Dear colleague,

The force on a nucleus is minus the derivative of the energy with respect to its position. With the X2C Hamiltonian this derivative contains the derivatives of two matrices, the decoupling matrix $X$ and the renormalisation matrix $R$. In seven problems I construct both for you and then evaluate the gradient of a model of AgH.

**Conventions.** I use atomic units (hartree, bohr), with $c=1/\alpha$ = 137.036, and measure energies from the electron's rest energy. Clamped point nuclei give an electron the potential energy $\mathcal V$. The basis consists of $n$ real, smooth, linearly independent functions $\chi_\mu$ that move with the nuclei. A prime denotes the total derivative with respect to one nuclear coordinate. All matrices are real, so the adjoint is the transpose. We need four of them:

$$S_{\mu\nu}=\langle\chi_\mu|\chi_\nu\rangle,\qquad T_{\mu\nu}=\tfrac12\langle\nabla\chi_\mu|\nabla\chi_\nu\rangle,$$

$$V_{\mu\nu}=\langle\chi_\mu|\mathcal V|\chi_\nu\rangle,\qquad W_{\mu\nu}=\langle\nabla\chi_\mu|\mathcal V|\nabla\chi_\nu\rangle.$$

Both $S$ and $T$ are positive definite. Expand the large component of the Dirac spinor in the $\chi_\mu$, with coefficients $A$, and the small component in $\boldsymbol\sigma\cdot\hat{\mathbf p}\,\chi_\mu/2c$, with coefficients $B$. The spin-free theory is defined by replacing $(\boldsymbol\sigma\cdot\hat{\mathbf p})\mathcal V(\boldsymbol\sigma\cdot\hat{\mathbf p})$ with $\hat{\mathbf p}\cdot\mathcal V\hat{\mathbf p}$. The Dirac equation then reads

$$DC=MC\varepsilon,\quad D=\begin{pmatrix}V&T\\T&W/4c^2-T\end{pmatrix},\quad M=\begin{pmatrix}S&0\\0&T/2c^2\end{pmatrix},\tag{1}$$

with $C^{\mathsf T}MC=1$ and $\varepsilon$ diagonal. The upper $n$ solutions (the positive-energy branch, index $i$) form the columns of $C_+$, with blocks $A_+$ and $B_+$. The lower $n$ (the negative-energy branch, index $a$) form $C_-$, with blocks $A_-$ and $B_-$. My premises are that a gap separates the two branches and that $A_+$ is invertible.

## Problem 1. The Hamiltonian

Find an $n\times n$ matrix $h$ whose eigenvalues in the metric $S$ are the $\varepsilon_i$.

**Solution.** Define $X=B_+A_+^{-1}$, so that $C_+=\binom{1}{X}A_+$. Multiplying (1) from the left by $(1\;\;X^{\mathsf T})$ gives $LA_+=\tilde SA_+\varepsilon_+$, where

$$L=V+TX+X^{\mathsf T}T+X^{\mathsf T}\Big(\frac{W}{4c^2}-T\Big)X,\qquad \tilde S=S+\frac{X^{\mathsf T}TX}{2c^2}.\tag{2}$$

To restore the metric $S$, solve $SU=\tilde SU\rho^2$ with $U^{\mathsf T}\tilde SU=1$. Both metrics are positive definite, so the diagonal matrix $\rho$ can be taken with entries $\rho_k>0$. Put

$$R=U\rho\,U^{-1}.\tag{3}$$

Then $R^2=\tilde S^{-1}S$ and $R^{\mathsf T}\tilde SR=(U^{-1})^{\mathsf T}\rho^2U^{-1}=S$. Hence

$$h=R^{\mathsf T}LR\tag{4}$$

satisfies $hy_i=\varepsilon_iSy_i$, with $y_i=R^{-1}A_i$ and $y_i^{\mathsf T}Sy_i=1$.

## Problem 2. The derivative of X

Express $X'$ through the solutions of (1) and the derivative integrals in $D'$ and $M'$.

**Solution.** The gap makes the space spanned by the upper branch a smooth function of the nuclear coordinate, even where two of its levels cross. Choose a smooth basis $C_+$ of this space that coincides with the eigenvectors at the geometry of interest. It obeys $DC_+=MC_+\Lambda$, with $\Lambda=\varepsilon_+$ at that geometry. The choice leaves $X$ unchanged, because a change of basis multiplies $A_+$ and $B_+$ from the right by the same matrix.

Expand the derivative in the complete set of solutions, $C_+'=C_+\Theta+C_-\Omega$. Differentiate $DC_+=MC_+\Lambda$ and multiply from the left by $C_-^{\mathsf T}$. Since $C_-^{\mathsf T}MC_+=0$ and $C_-^{\mathsf T}D=\varepsilon_-C_-^{\mathsf T}M$, the terms with $\Theta$ and $\Lambda'$ vanish:

$$C_-^{\mathsf T}(D'C_+-M'C_+\varepsilon_+)+\varepsilon_-\Omega-\Omega\,\varepsilon_+=0.$$

The positive–negative rotations are therefore

$$\Omega_{ai}=\frac{C_a^{\mathsf T}(D'-\varepsilon_iM')\,C_i}{\varepsilon_i-\varepsilon_a}.\tag{5}$$

They are uncoupled: $D$ and $M$ do not depend on the orbitals, so each element is a single quotient.

Now differentiate $XA_+=B_+$:

$$X'A_+=B_+'-XA_+'=(B_+-XA_+)\Theta+(B_--XA_-)\Omega.$$

The first bracket is zero, so rotations within the upper branch drop out:

$$X'=(B_--XA_-)\,\Omega\,A_+^{-1}.\tag{6}$$

## Problem 3. The denominators

For a fixed basis and geometry, find the behaviour of $\varepsilon_i-\varepsilon_a$, $X$ and $X'$ at large $c$.

**Solution.** Rescale the small-component coefficients as $B=\sqrt2\,c\,\hat B$. The metric becomes $\mathrm{diag}(S,T)$, and $D/c^2$ becomes

$$\begin{pmatrix}V/c^2&\sqrt2\,T/c\\ \sqrt2\,T/c&W/2c^2-2T\end{pmatrix}.$$

For $c\to\infty$ the eigenvalues of this problem are $0$ and $-2$, each $n$-fold. The off-diagonal blocks connect the two groups and shift the eigenvalues in second order, by $O(c^{-2})$, the same order as the diagonal corrections. Thus $\varepsilon_i=O(1)$, $\varepsilon_a=-2c^2+O(1)$, and the denominators in (5) are $2c^2+O(1)$.

The lower row of (1) gives

$$KA_+=\frac{TXA_+\varepsilon_+}{2c^2},\qquad K\equiv T+\Big(\frac{W}{4c^2}-T\Big)X.\tag{7}$$

Because $\varepsilon_+$ stays bounded, (7) forces $X\to1$ and $K=O(c^{-2})$. The upper row gives $A_+\varepsilon_+A_+^{-1}=S^{-1}(V+TX)$, which turns (7) into

$$X=1+\frac{T^{-1}WX}{4c^2}-\frac{XS^{-1}(V+TX)}{2c^2}.\tag{8}$$

This equation is smooth in $c^{-2}$ and in the nuclear coordinate. By the implicit function theorem, $X=1+O(c^{-2})$ and $X'=O(c^{-2})$.

## Problem 4. The derivative of R

Find $R'$ without differentiating the eigenvectors $U$.

**Solution.** From (2),

$$\tilde S'=S'+\frac{X^{\mathsf T}T'X+X'^{\mathsf T}TX+X^{\mathsf T}TX'}{2c^2}.\tag{9}$$

The matrix $R$ is the principal square root of a matrix with positive eigenvalues and is therefore differentiable. Differentiating $R^2=\tilde S^{-1}S$, with the order of the factors kept, gives the Sylvester equation

$$RR'+R'R=(\tilde S^{-1}S)'=\tilde S^{-1}(S'-\tilde S'R^2).\tag{10}$$

Multiply by $U^{-1}=U^{\mathsf T}\tilde S$ from the left and by $U$ from the right. This makes $R$ diagonal, and the equation separates into elements:

$$(U^{-1}R'U)_{kl}=\frac{(U^{\mathsf T}S'U)_{kl}-(U^{\mathsf T}\tilde S'U)_{kl}\,\rho_l^2}{\rho_k+\rho_l}.\tag{11}$$

Every denominator is positive, so the solution exists and is unique, also when some $\rho_k$ coincide.

At large $c$, Problem 3 gives $\tilde S=S+T/2c^2+O(c^{-4})$, and therefore

$$R'=-\frac{(S^{-1}T)'}{4c^2}+O(c^{-4}).$$

## Problem 5. The derivative of h

Assemble $h'$, find the orders at which $X'$ and $R'$ enter, and show that $h'$ reproduces the slope of a nondegenerate Dirac level.

**Solution.** Differentiating (2) and collecting the terms with $X'$ gives

$$L'=V'+T'X+X^{\mathsf T}T'+X^{\mathsf T}\Big(\frac{W'}{4c^2}-T'\Big)X+X'^{\mathsf T}K+K^{\mathsf T}X'.\tag{12}$$

The derivative of (4) is then

$$\boxed{h'=R^{\mathsf T}L'R+R'^{\mathsf T}LR+R^{\mathsf T}LR'}\tag{13}$$

You evaluate it in the order (5), (6), (9), (11), (12), (13), starting from the integrals $S'$, $T'$, $V'$ and $W'$.

The terms with $R'$ are $O(c^{-2})$. The matrix $X'$, itself $O(c^{-2})$, is multiplied by $K$ in (12) and by $c^{-2}$ in (9), so its whole contribution to $h'$ is $O(c^{-4})$.

For the slope, first-order perturbation theory gives $\varepsilon_i'=y_i^{\mathsf T}(h'-\varepsilon_iS')y_i$. Since $LA_i=\varepsilon_i\tilde SA_i$, the two $R'$ terms of (13) contribute $2\varepsilon_i(R'y_i)^{\mathsf T}\tilde SA_i$. The derivative of $R^{\mathsf T}\tilde SR=S$ shows that

$$2(R'y_i)^{\mathsf T}\tilde SA_i=y_i^{\mathsf T}S'y_i-A_i^{\mathsf T}\tilde S'A_i.$$

Hence $\varepsilon_i'=A_i^{\mathsf T}(L'-\varepsilon_i\tilde S')A_i$. The terms with $X'$ in this expression add up to $2(X'A_i)^{\mathsf T}(K-\varepsilon_iTX/2c^2)A_i$, which vanishes by (7). What remains is the slope that follows directly from (1):

$$y_i^{\mathsf T}(h'-\varepsilon_iS')\,y_i=C_i^{\mathsf T}(D'-\varepsilon_iM')\,C_i.\tag{14}$$

The cancellation of $X'$ used the fact that $y_i$ is an eigenvector of $h$. For an orbital that also feels other electrons we keep all of (13).

## Problem 6. The gradient of an electron pair

Two electrons of opposite spin occupy the orbital $\sum_\mu v_\mu\chi_\mu$, with $v^{\mathsf T}Sv=1$. Their Coulomb repulsion and an additional one-electron potential with matrix $G$ enter without X2C transformation. The Hartree–Fock energy is

$$E=2v^{\mathsf T}(h+G)v+J+E_0,\qquad J=\sum_{\mu\nu\kappa\lambda}v_\mu v_\nu v_\kappa v_\lambda\,(\mu\nu|\kappa\lambda).\tag{15}$$

Here $(\mu\nu|\kappa\lambda)$ is the Coulomb integral between the densities $\chi_\mu\chi_\nu$ and $\chi_\kappa\chi_\lambda$, and $E_0$ is the repulsion of the fixed charges. Find $E'$ for the $v$ that minimises $E$.

**Solution.** At the minimum, $E-2\eta(v^{\mathsf T}Sv-1)$ is stationary in $v$, with a Lagrange multiplier $\eta$. Contracting the stationarity condition with $v$ gives $\eta=v^{\mathsf T}(h+G)v+J$. Stationarity also removes all terms with $v'$, so

$$E'=2v^{\mathsf T}(h'+G'-\eta S')\,v+J'_v+E_0',\tag{16}$$

where $J'_v$ is $J$ with the integrals replaced by their derivatives.

## Problem 7. The spin-free X2C gradient of AgH

Take AgH as a two-atom model of hydrogen bound to a silver contact. Place Ag ($Z$ = 47) at $z=0$ and H ($Z=1$) at $z=d$, with $d$ = 3.0 bohr. The bare nuclei define $\mathcal V$.

Assume that $n_c$ = 46 electrons act as a point charge on the silver nucleus. They supply $G$, and they reduce the repulsion of the fixed charges to $E_0=1/d$. The remaining pair is described by (15). Each atom carries one normalised s Gaussian, proportional to $\exp(-\zeta_\mu|\mathbf r-\mathbf r_\mu|^2)$, with assumed exponents $\zeta_1$ = 0.15 bohr⁻² on Ag and $\zeta_2$ = 0.3 bohr⁻² on H. All numbers below belong to this model.

Find $dE/dd$, separate the contributions of $R'$ and $X'$, and compare with a finite difference.

**Solution.** For a pair of Gaussians define

$$p=\zeta_\mu+\zeta_\nu,\quad m=\frac{\zeta_\mu\zeta_\nu}{p},\quad \Delta=z_\mu-z_\nu,\quad P=\frac{\zeta_\mu z_\mu+\zeta_\nu z_\nu}{p}.$$

Their product is a Gaussian of exponent $p$ centred at $P$. Normalised to unit charge, it has at distance $|u|$ the potential $\phi_p(u)=\mathrm{erf}(\sqrt p\,u)/u$, with $\phi_p(0)=2\sqrt{p/\pi}$. Writing $u_N=P-z_N$ for nucleus $N$, we have

$$S_{\mu\nu}=\Big(\frac{2\sqrt{\zeta_\mu\zeta_\nu}}{p}\Big)^{3/2}e^{-m\Delta^2},\qquad T_{\mu\nu}=m(3-2m\Delta^2)S_{\mu\nu},$$

$$V_{\mu\nu}=-S_{\mu\nu}\sum_NZ_N\phi_p(u_N),\qquad G_{\mu\nu}=n_cS_{\mu\nu}\phi_p(P),$$

$$(\mu\nu|\kappa\lambda)=S_{\mu\nu}S_{\kappa\lambda}\,\phi_q(P-\bar P),\qquad q=\frac{p\bar p}{p+\bar p},$$

where the bars refer to the pair $\kappa\lambda$. The gradient of a Gaussian is minus its gradient with respect to its centre. Applying $\nabla_{\mathbf r_\mu}\cdot\nabla_{\mathbf r_\nu}$ to the attraction integral for general centres, at fixed nuclei, therefore gives

$$W_{\mu\nu}=-\sum_NZ_N\Big[2T_{\mu\nu}\phi_p+2m\Delta\frac{\zeta_\mu-\zeta_\nu}{p}S_{\mu\nu}\frac{d\phi_p}{du}-4m\sqrt{\frac p\pi}\,S_{\mu\nu}e^{-pu^2}\Big]_{u=u_N}.$$

Differentiating these expressions with respect to $d$ supplies all derivative integrals.

The upper eigenvalues of the $4\times4$ problem (1), which contains the bare nuclei, are −29.645 and −15.558 hartree. The four denominators of (5), divided by $2c^2$, lie between 0.99965 and 1.00013. Equations (6), (11) and (13) give these elements:

| Element | $X'$ (1/bohr) | $R'$ (1/bohr) | $h'$ (hartree/bohr) |
|---|---|---|---|
| 11 | −7.72 × 10⁻⁶ | 5.63 × 10⁻⁸ | 0.09503 |
| 12 | −7.20 × 10⁻⁵ | −8.14 × 10⁻⁷ | 7.05915 |
| 21 | −8.87 × 10⁻⁶ | 2.11 × 10⁻⁷ | 7.05915 |
| 22 | 3.98 × 10⁻⁵ | 7.27 × 10⁻⁷ | 5.15508 |

Minimising (15) over the ratio $v_2/v_1$ yields $v_1$ = 0.6736, $v_2$ = 0.5297 and $\eta$ = −0.3791 hartree.

Equations (9) to (13) are linear in the derivatives, so (16) splits into three parts. The first is its value with $X'=R'=0$. The second comes from $R'$ evaluated with $X'=0$, and the third collects everything proportional to $X'$.

The plot below shows the four elements of $R'$ against the distance $d$ in the large-$c$ form of Problem 4, $-(S^{-1}T)'/4c^2$, for the fixed exponents $\zeta_1$ = 0.15 bohr⁻² and $\zeta_2$ = 0.3 bohr⁻². The points are the full result (11) at $d$ = 3.0 bohr, and you can see that the leading term, which contains neither $X'$ nor the potential, reproduces them closely. At large distances all four curves tend to zero, because the two Gaussians cease to overlap.

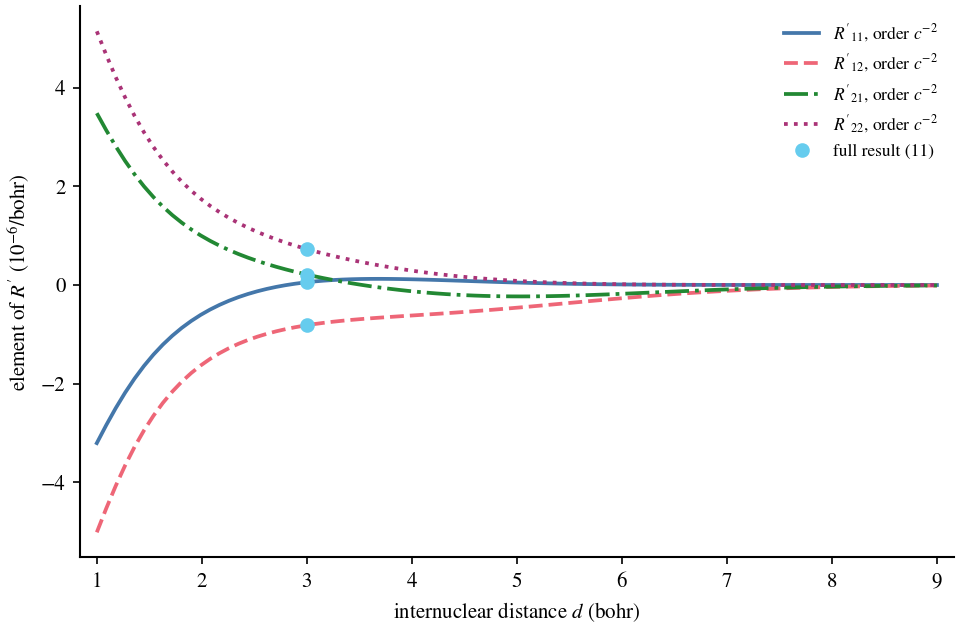

For the comparison I rebuild $h$ at $d\pm\delta$, with $\delta$ = 0.0001 bohr and $X$ obtained by iterating (8), and minimise $E$ again at both geometries.

| Quantity | Value (hartree/bohr) |
|---|---|
| Gradient with $X'=R'=0$ | 0.08158296 |
| Contribution of $R'$ at $X'=0$ | 7.99 × 10⁻⁶ |
| Contribution of $X'$ | 4.0 × 10⁻⁹ |
| Analytic gradient (16) | 0.08159096 |
| $[E(d+\delta)-E(d-\delta)]/2\delta$ | 0.08159096 |
| Nonrelativistic gradient ($h=T+V$, $v$ reoptimised) | 0.08160186 |

The analytic gradient and the finite difference agree to better than 1 × 10⁻⁸ hartree/bohr. The contribution of $X'$, of order $c^{-4}$, is less than a tenth of that of $R'$, of order $c^{-2}$, in magnitude. Relativity changes the model's gradient by −1.09 × 10⁻⁵ hartree/bohr, and holding $X$ and $R$ fixed would give you an error of 73 % of that change.

The spin-free X2C gradient of the AgH model at $d$ = 3.0 bohr is 4.20 eV/Å. It is positive, so the force pulls the two nuclei together.

With best regards